# Settling time constant of a capacitive transimpedance pixel

I take a linear, inverting transconductance stage with constant capacitances. Voltages are deviations from reset. $C_{in}$ joins the input to ground, $C_L$ the output to ground, and $C_f$ joins input and output. The stage draws a current $g_mv_i$ from the output node, which also has conductance $g_o$ to ground. A charge $q$ lands on the input at $t=0$.

## From the nodes to the time constant

For $t>0$,

$$(C_{in}+C_f)v_i-C_fv_o=q,$$
$$C_L\dot v_o+C_f(\dot v_o-\dot v_i)+g_mv_i+g_ov_o=0.$$

I eliminate $v_i$ and write $D=C_L(C_{in}+C_f)+C_{in}C_f$:

$$D\,\dot v_o+\left[g_mC_f+g_o(C_{in}+C_f)\right]v_o=-g_mq.$$

Setting $g_o=0$ gives

$$\boxed{\tau=\frac{C_L(C_{in}+C_f)+C_{in}C_f}{g_mC_f}}$$

and a final output $-q/C_f$.

## Dimensional analysis

At $g_o=0$, the five quantities $\tau,g_m,C_L,C_{in},C_f$ span two independent dimensions, which leaves three groups:

$$\frac{g_m\tau}{C_L}=1+a+\frac{a}{x},\qquad a=\frac{C_{in}}{C_L},\quad x=\frac{C_f}{C_L}.$$

Scaling all capacitances by $s$ therefore scales $\tau$ by $s$.

## Regimes and crossovers

In each capacitance $\tau$ is a sum of two power-law terms. I define the crossover as the point where they are equal; it is the series combination of the other two capacitances.

| Parameter | Crossover | Small side | Large side |
|---|---|---|---|
| $C_f$ | $C_f^*=\frac{C_LC_{in}}{C_L+C_{in}}$ | $\frac{C_LC_{in}}{g_mC_f}\left(1+\frac{C_f}{C_f^*}\right)$ | $\frac{C_L+C_{in}}{g_m}\left(1+\frac{C_f^*}{C_f}\right)$ |
| $C_L$ | $C_L^*=\frac{C_{in}C_f}{C_{in}+C_f}$ | $\frac{C_{in}}{g_m}\left(1+\frac{C_L}{C_L^*}\right)$ | $\frac{C_L(C_{in}+C_f)}{g_mC_f}\left(1+\frac{C_L^*}{C_L}\right)$ |
| $C_{in}$ | $C_{in}^*=\frac{C_LC_f}{C_L+C_f}$ | $\frac{C_L}{g_m}\left(1+\frac{C_{in}}{C_{in}^*}\right)$ | $\frac{C_{in}(C_L+C_f)}{g_mC_f}\left(1+\frac{C_{in}^*}{C_{in}}\right)$ |

For $g_m$ I restore $g_o$:

$$\tau_g=\frac{\tau}{1+g_m^*/g_m},\qquad g_m^*=g_o\left(1+\frac{C_{in}}{C_f}\right).$$

For $g_m\gg g_m^*$, $\tau_g\simeq\tau(1-g_m^*/g_m)$. For $g_m\ll g_m^*$,

$$\tau_g\simeq\frac{D}{g_o(C_{in}+C_f)}\left(1-\frac{g_m}{g_m^*}\right).$$

With conversion gain $G=e/C_f$, the $g_o=0$ result becomes

$$\tau=\frac{C_L+C_{in}}{g_m}+\frac{C_LC_{in}}{e\,g_m}G.$$

At fixed $g_m,C_L,C_{in}$, higher gain costs speed linearly, above a floor.

## Driving the column directly

I set $C_L=$ 2 pF and assume $C_{in}=$ 10 fF, $g_m=$ 20 µA/V and three trial values of $C_f$. The local exponent is $d\ln\tau/d\ln C_f=-C_f^*/(C_f^*+C_f)$.

| Assumed $C_f$ (fF) | $G$ (mV per electron) | $\tau$ (ns) | Local exponent |
|---|---|---|---|
| 1 | 0.160 | 1100 | −0.909 |
| 10 | 0.0160 | 200 | −0.499 |
| 100 | 0.00160 | 110 | −0.0905 |

The crossover is $C_f^*=$ 9.95 fF. For the first row, $C_L^*=$ 0.909 fF and $C_{in}^*=$ 1.00 fF, so this pixel sits on the large side in $C_L$ and $C_{in}$, and on the small side in $C_f$.

The plot below shows $\tau$ against $C_f$ at $g_o=0$, together with its two limiting terms, for fixed $C_L=$ 2 pF, $C_{in}=$ 10 fF and $g_m=$ 20 µA/V. The time constant falls as $1/C_f$ at small $C_f$ and levels off at the floor $(C_L+C_{in})/g_m$ at large $C_f$. The two terms cross at $C_f^*$, where $\tau$ is twice the floor.

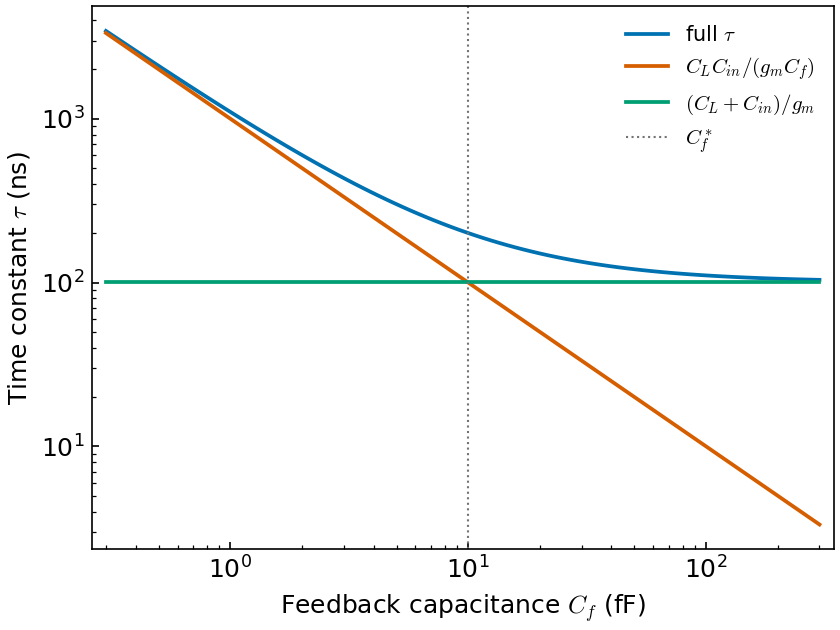

An assumed $g_o=$ 0.02 µA/V gives $g_m^*=$ 0.220 µA/V and shortens the first-row $\tau$ to 1090 ns.

For the settling time I return to $g_o=0$. Capacitive feedthrough starts the output at $v_o(0^+)=qC_f/D$, opposite in sign to its final value. Hence

$$v_o=-\frac q{C_f}\left[1-\left(1+\frac{C_f^2}{D}\right)e^{-t/\tau}\right],$$
$$t_\varepsilon=\tau\ln\frac{1+C_f^2/D}{\varepsilon}.$$

For a relative error $\varepsilon=$ 0.001, the first row needs $t_\varepsilon=$ 7600 ns.